# A single Kekulé structure as a ground state: limits and scaling

## Model and dimensionless groups

Consider a ring with an even number $N\ge4$ of atoms, each holding one electron in one orbital. Spins are measured in units of $\hbar$ and site labels are taken modulo $N$. The covalent valence bond states are governed by the model Hamiltonian

$$H=J_1\sum_{i=1}^{N}\left[1-(-1)^i\eta\right]\mathbf S_i\cdot\mathbf S_{i+1}+J_2\sum_{i=1}^{N}\mathbf S_i\cdot\mathbf S_{i+2},\tag{1}$$

with $J_1>0$, $J_2\ge0$ and a bond alternation $|\eta|\le1$. The quantities $J_1$, $J_2$ and $k_BT$ are energies and form two independent ratios,

$$\delta=\frac{2J_2}{J_1}-1,\qquad x=\frac{J_1}{k_BT}.$$

Every level is therefore $J_1$ times a function of $N$, $\delta$ and $\eta$, and the entropy in units of $k_B$ depends in addition on $x$. The Majumdar–Ghosh point is $\delta=\eta=0$.

For $N=4$ the second sum meets each diagonal twice, so the diagonal coupling is $2J_2=J_1(1+\delta)$. At the Majumdar–Ghosh point all six pairs have the coupling $J_1$, which is the spin model of a regular tetrahedron of hydrogen atoms, H$_4$.

## The Majumdar–Ghosh point

Write a singlet bond as $[ij]=(\uparrow_i\downarrow_j-\downarrow_i\uparrow_j)/\sqrt2$. With each bond directed from its odd site to its even site, the Kekulé structures are

$$K_A=[12][34]\cdots[N-1,N],\qquad K_B=[32][54]\cdots[1N].$$

Three consecutive spins have total spin $1/2$ or $3/2$, and the projector on the quartet is

$$P_i=\tfrac13\left[(\mathbf S_{i-1}+\mathbf S_i+\mathbf S_{i+1})^2-\tfrac34\right]=\tfrac12+\tfrac23\left(\mathbf S_{i-1}\cdot\mathbf S_i+\mathbf S_i\cdot\mathbf S_{i+1}+\mathbf S_{i-1}\cdot\mathbf S_{i+1}\right).$$

In $\sum_iP_i$ each first-neighbour term of (1) occurs twice and each second-neighbour term once. At $\delta=\eta=0$, consequently,

$$H_{\rm MG}=\tfrac34J_1\sum_{i=1}^NP_i-\tfrac38NJ_1.\tag{2}$$

Projectors have no negative eigenvalues, so no level lies below $-\tfrac38NJ_1$. In either Kekulé structure every consecutive triple contains a singlet bond, has spin $1/2$ and is annihilated by $P_i$. Each structure is thus by itself an exact ground state, with

$$E_{\rm MG}=-\tfrac38NJ_1.$$

A spin configuration common to both structures must have all neighbours antiparallel, which leaves the two alternating configurations. In each of these the two structures have equal amplitudes, of magnitude $2^{-N/4}$. Their overlap is

$$s=\langle K_A|K_B\rangle=2^{1-N/2}=2e^{-N/\xi},\qquad \xi=\frac{2}{\ln2},\tag{3}$$

with a decay length $\xi$ of 2.89 sites. Since $s<1$, the two ground states are linearly independent.

## Scaling with ring size

For $\eta=0$ the Hamiltonian is $H_{\rm MG}+\tfrac12\delta J_1V$, where $V=\sum_i\mathbf S_i\cdot\mathbf S_{i+2}$. Second neighbours belong to different singlets, so $V$ has zero expectation value in either structure. Between two states of total spin zero, isotropy allows $\mathbf S_i\cdot\mathbf S_{i+2}$ to be replaced by $3S_i^zS_{i+2}^z$, which equals $3/4$ in both alternating configurations. Hence $\langle K_A|V|K_B\rangle=\tfrac34Ns$, and the resonance hybrids $K_A\pm K_B$ have the mean energies

$$E_\pm=-\tfrac38NJ_1\pm\tfrac38N\delta J_1\frac{s}{1\pm s}.\tag{4}$$

Their separation and its expansion for large $N$ are

$$\Omega=\tfrac34N|\delta|J_1\frac{s}{1-s^2}=\tfrac32N|\delta|J_1e^{-N/\xi}\left(1+4e^{-2N/\xi}+\cdots\right).$$

The coupling of $K_A$ to all states orthogonal to it is measured by its root-mean-square energy spread $\sigma$. Define $\mathbf L_k=\mathbf S_{2k-1}-\mathbf S_{2k}$ on bond $k$. Its three components turn the singlet into three orthonormal triplet states, while the total spin of the bond annihilates the singlet. It follows that

$$VK_A=\tfrac12\sum_{k=1}^{N/2}\mathbf L_k\cdot\mathbf L_{k+1}\,K_A,$$

where each term has squared norm $3/4$. For $N\ge6$ the terms excite different pairs of bonds and are orthogonal; for $N=4$ the two terms coincide. Therefore

$$\sigma=\sqrt{\frac{3N}{32}}\,|\delta|J_1\quad(N\ge6),\qquad \sigma=\frac{\sqrt3}{2}|\delta|J_1\quad(N=4).$$

An eigenstate has $\sigma=0$, so a single Kekulé structure is an eigenstate of the uniform ring only at $\delta=0$. For $N\ge6$ the window of $|\delta|$ in which $\sigma<J_1$ shrinks as $N^{-1/2}$.

The ratio $\Omega/\sigma=\sqrt{6N}\,s/(1-s^2)$, valid for $N\ge6$, is independent of $\delta$ and decreases with $N$. It is 1.60 for $N=6$ and 0.880 for $N=8$. The resonance splitting thus falls below the energy spread of one structure between these two sizes.

## Four sites: detuning and alternation

For $N=4$ the Hamiltonian is $J_aA+J_bB+J_cC$, with

$$A=\mathbf S_1\cdot\mathbf S_2+\mathbf S_3\cdot\mathbf S_4,\quad B=\mathbf S_2\cdot\mathbf S_3+\mathbf S_4\cdot\mathbf S_1,\quad C=\mathbf S_1\cdot\mathbf S_3+\mathbf S_2\cdot\mathbf S_4$$

and $J_a=J_1(1+\eta)$, $J_b=J_1(1-\eta)$, $J_c=J_1(1+\delta)$. The singlet space is two-dimensional. In it $A$ equals $-3/2$ on $K_A$ and $+1/2$ on the orthogonal state, in which both pairs are triplets. Thus $A=\tfrac12-2|K_A\rangle\langle K_A|$, and the same form holds for $B$ with $K_B$ and for $C$ with $K_C=[13][24]=K_A-K_B$. In the orthonormal basis $K_A$, $(K_B-K_C)/\sqrt3$,

$$\frac{H}{J_1}=-\frac{3+\delta}{2}+\frac12\begin{pmatrix}\delta-3\eta&\sqrt3(\delta+\eta)\\ \sqrt3(\delta+\eta)&3\eta-\delta\end{pmatrix}.\tag{5}$$

The eigenvalues, and for $\rho>0$ the squared overlap $w$ of the lower state with $K_A$, are

$$\frac{E}{J_1}=-\frac{3+\delta}{2}\pm\rho,\qquad \rho=\sqrt{\delta^2+3\eta^2},\qquad w=\frac12+\frac{3\eta-\delta}{4\rho}.\tag{6}$$

On states with one reversed spin, $A$, $B$ and $C$ each act as one half of a double transposition. These three permutations commute, and their product is the identity. The triplets therefore lie at $(J_a-J_b-J_c)/2$ and its cyclic permutations, and the quintet at $(J_a+J_b+J_c)/2$. As no coupling is negative, the lower singlet is the ground state.

**No alternation.** For $\eta=0$ the singlet levels are linear in $\delta$ and coincide with (4), with no higher-order terms. The ground state is proportional to $K_A+K_B$ for $\delta<0$ and reaches $-2J_1$ at $\delta=-1$. For $\delta>0$ it is $K_C$, with energy $-\tfrac32J_1(1+\delta)$. The levels cross at the tetrahedron.

**Weak alternation.** For $\delta<0$ and $\sqrt3|\eta|\ll|\delta|$, expansion of (6) gives the ground-state values

$$\frac{E}{J_1}=-\frac{3+|\delta|}{2}-\frac{3\eta^2}{2|\delta|}+\cdots,\qquad w=\frac34+\frac{3\eta}{4|\delta|}+\cdots.$$

The energy gain is quadratic in $\eta$, with a coefficient that diverges as $\delta\to0$.

**Strong alternation.** For $\sqrt3\,\eta\gg|\delta|$,

$$\frac{E}{J_1}=-\frac{3+\delta}{2}-\sqrt3\,\eta-\frac{\delta^2}{2\sqrt3\,\eta}+\cdots,\qquad w=\frac12+\frac{\sqrt3}{4}-\frac{\delta}{4\sqrt3\,\eta}+\cdots.$$

The gain is now linear in $\eta$. The crossover lies at $\eta_*=|\delta|/\sqrt3$, where the two terms of $\rho^2$ are equal.

By (6), the splitting $2\rho J_1$ is proportional to the distance from the origin along any ray in the $(\delta,\eta)$ plane, whereas $w$ is constant along that ray. An arbitrarily small distortion therefore selects a definite mixture. On the ray $\eta=-\delta>0$ the off-diagonal element of (5) vanishes and $w=1$, so $K_A$ remains the ground state along it.

## Four sites: temperature

At the tetrahedral point $H=\tfrac12J_1[S(S+1)-3]$, where $S$ is the total spin. Measured from the ground level there are two states at $0$, nine at $J_1$ and five at $3J_1$. The spin partition function and entropy are

$$Z=2+9e^{-x}+5e^{-3x},\qquad \frac{\mathcal S}{k_B}=\ln Z-x\frac{d\ln Z}{dx}.$$

For large $x$ we expand in $e^{-x}$. For small $x$ we use the variance of the sixteen levels, $\tfrac98J_1^2$. The results are

$$\frac{\mathcal S}{k_B}=\ln2+\tfrac92(1+x)e^{-x}+\cdots\quad(x\gg1),\qquad \frac{\mathcal S}{k_B}=4\ln2-\tfrac9{16}x^2+\cdots\quad(x\ll1).$$

We place the crossover where the Kekulé pair holds half the population, $2/Z=1/2$. This gives $x_*=$ 1.53.

A small distortion, $\rho\ll1$, introduces a second temperature scale. For $x\gg1$ the two singlets contribute $\ln(2\cosh y)-y\tanh y$ to $\mathcal S/k_B$, with $y=\rho x$. This tends to $\ln2-y^2/2$ for $y\ll1$ and to $(1+2y)e^{-2y}$ for $y\gg1$. The entropy plateau at $k_B\ln2$ thus occupies the range $1\ll x\ll1/\rho$ and ends where $k_BT$ is of the order of the splitting $2\rho J_1$.

## Four sites: ionic structures

To admit ionic structures, take the Hubbard model of the regular tetrahedron, with four electrons in four orthonormal orbitals:

$$H_U=\hat h+UD,\qquad \hat h=-t\sum_{i\ne j}\sum_{\mu=\uparrow,\downarrow}c^\dagger_{i\mu}c_{j\mu}.$$

Here $t>0$, $U>0$, and $D$ counts doubly occupied atoms. Energies divided by $t$ depend on the single ratio $u=U/t$.

Let $\Pi$ project on the covalent states, $D=0$. An electron can hop between two singly occupied atoms if their spins form a singlet, and a second hop across the same pair is needed to return to $D=0$. This gives

$$\Pi\hat h^2\Pi=4t^2\sum_{i<j}\left(\tfrac14-\mathbf S_i\cdot\mathbf S_j\right)=2t^2\left[6-S(S+1)\right].\tag{7}$$

For $u\gg1$ the second-order effective Hamiltonian $-\Pi\hat h^2\Pi/U$ is therefore (2), with $J_1=4t^2/U$, shifted by the constant $-\tfrac32J_1$.

For general $u$, note that $\hat h=4t(1-n_0)$, where $n_0=0,1,2$ is the occupation of the totally symmetric orbital. Hence $\hat h^3=16t^2\hat h$. Starting from a covalent state $|0\rangle$ of spin $S=0$ or $1$, for which $\langle0|\hat h|0\rangle=0$, repeated hopping closes on three orthonormal states:

$$\hat h|0\rangle=b_1|1\rangle,\qquad \hat h|1\rangle=b_1|0\rangle+b_2|2\rangle,\qquad \hat h|2\rangle=b_2|1\rangle,$$

with $b_1^2=2t^2[6-S(S+1)]$ and $b_2^2=16t^2-b_1^2$. State $|1\rangle$ has $D=1$, and by (7) state $|2\rangle$ has no covalent part.

For a triplet, $|2\rangle$ has $D=1$, because two doubly occupied atoms form a singlet. For $|0\rangle=K_A$, summing the two-hop paths that end with two doubly occupied atoms gives amplitudes of magnitude $4t^2$ for the two bonded pairs of $K_A$, and $2t^2$ for the other four pairs. Their squares add to $48t^4=b_1^2b_2^2$, the whole squared norm of $b_1b_2|2\rangle$, so $|2\rangle$ has $D=2$.

Both three-state spaces are thus invariant under $H_U$. With $\varepsilon=E/t$ their secular equations are

$$\begin{aligned}S=0:&\quad\varepsilon^3-3u\varepsilon^2+(2u^2-16)\varepsilon+24u=0,\\ S=1:&\quad\varepsilon^3-2u\varepsilon^2+(u^2-16)\varepsilon+8u=0.\end{aligned}\tag{8}$$

Call their lowest roots $\varepsilon_0$ and $\varepsilon_1$. Relabelling the atoms turns $K_A$ into $K_B$, so the level $\varepsilon_0$ stays degenerate at every $u$. It contains an eigenstate whose covalent part is the single structure $K_A$, with weight

$$W=\left[1+\frac{\varepsilon_0^2}{12}\left(1+\frac{4}{(2u-\varepsilon_0)^2}\right)\right]^{-1}.$$

**Large $u$.** Inserting series in $1/u$ into (8) gives $\varepsilon_0=-12/u+120/u^3+\cdots$ and $\varepsilon_1=-8/u+O(u^{-5})$. The separation $\Delta=t(\varepsilon_1-\varepsilon_0)$ and the covalent weight are

$$\Delta=\frac{4t^2}{U}\left(1-\frac{30}{u^2}+\cdots\right),\qquad W=1-\frac{12}{u^2}+\cdots.$$

**Small $u$.** Series in $u$ give

$$\varepsilon_0=-4+\frac{3u}{4}-\frac{13u^2}{128}+\frac{3u^3}{256}+\cdots,\qquad \varepsilon_1=-4+\frac{3u}{4}-\frac{5u^2}{128}-\frac{u^3}{256}+\cdots.$$

The first-order terms cancel in the difference, leaving

$$\Delta=\frac{U^2}{16t}\left(1-\frac u4+\cdots\right),\qquad W=\frac38+\frac{15u}{128}+\cdots.$$

The two leading forms of $\Delta$ intersect at $u=4$, which locates the crossover. At this point the separation obtained from (8) is 0.296 times their common value $t$.

How well do the two leading forms describe the separation between the limits? The plot shows $\Delta/t$ from (8) against $u$ on logarithmic axes, together with $u^2/16$ below the crossover and $4/u$ above it. The exact separation approaches these forms at either end but stays below both, and in place of their cusp at $u=4$ it has a broad, much lower maximum at somewhat larger $u$.

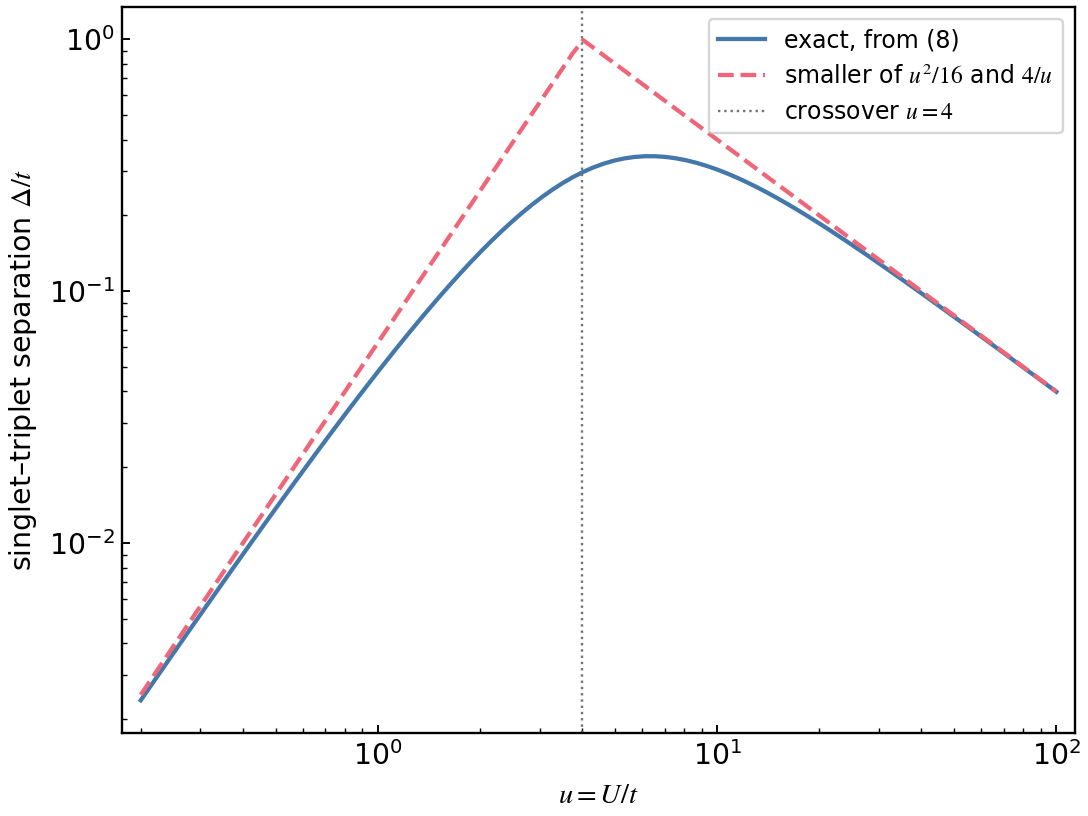

## Numbers for a model of tetrahedral H₄

Assume an edge $R=$ 2.5 Å, a hopping energy $t=$ 0.6 eV and a repulsion $U=$ 12 eV. Assume also that an exchange coupling falls with the length $r$ of its edge as $e^{-(r-R)/\lambda}$, with $\lambda=$ 0.3 Å. The following results belong to this model. The last row of the table is its value of $u$.

| $u$ | $\Delta/t$ from (8) | $u^2/16$ | $4/u$ | $W$ |
|---|---|---|---|---|
| 1 | 0.0479 | 1/16 | 4 | 0.485 |
| 4 | 0.296 | 1 | 1 | 0.723 |
| 20 | 0.186 | 25 | 0.200 | 0.972 |

The exchange constant is $J_1=$ 120 meV. In the spin model both Kekulé structures lie at −180 meV, with overlap $1/2$, and the triplets lie $J_1$ above them. The Hubbard separation is 112 meV, smaller than $J_1$ by 7.06 %; the leading correction $30/u^2$ gives 7.50 %.

In the spin model the thermal crossover $x_*$ corresponds to 910 K. At 300 K the Kekulé pair holds 95.8 % of the population, and the entropy is 0.929 $k_B$.

Now keep the four sides at $R$ and lengthen both diagonals by $\Delta R$, so that $\eta=0$ and $\delta=e^{-\Delta R/\lambda}-1$. The figure becomes a planar square at $\Delta R=(\sqrt2-1)R$, the last row below.

| $\Delta R$ (Å) | $\delta$ | singlet splitting (meV) | $\eta_*$ |
|---|---|---|---|
| 0.01 | −0.0328 | 7.87 | 0.0189 |
| 0.1 | −0.283 | 68.0 | 0.164 |
| 1.04 | −0.968 | 232 | 0.559 |

In every row the ground state is the hybrid $K_A+K_B$, with $w=3/4$. At 300 K the splitting $2|\delta|J_1$ equals $k_BT$ for $\Delta R=$ 0.0342 Å, or 1.37 % of the edge.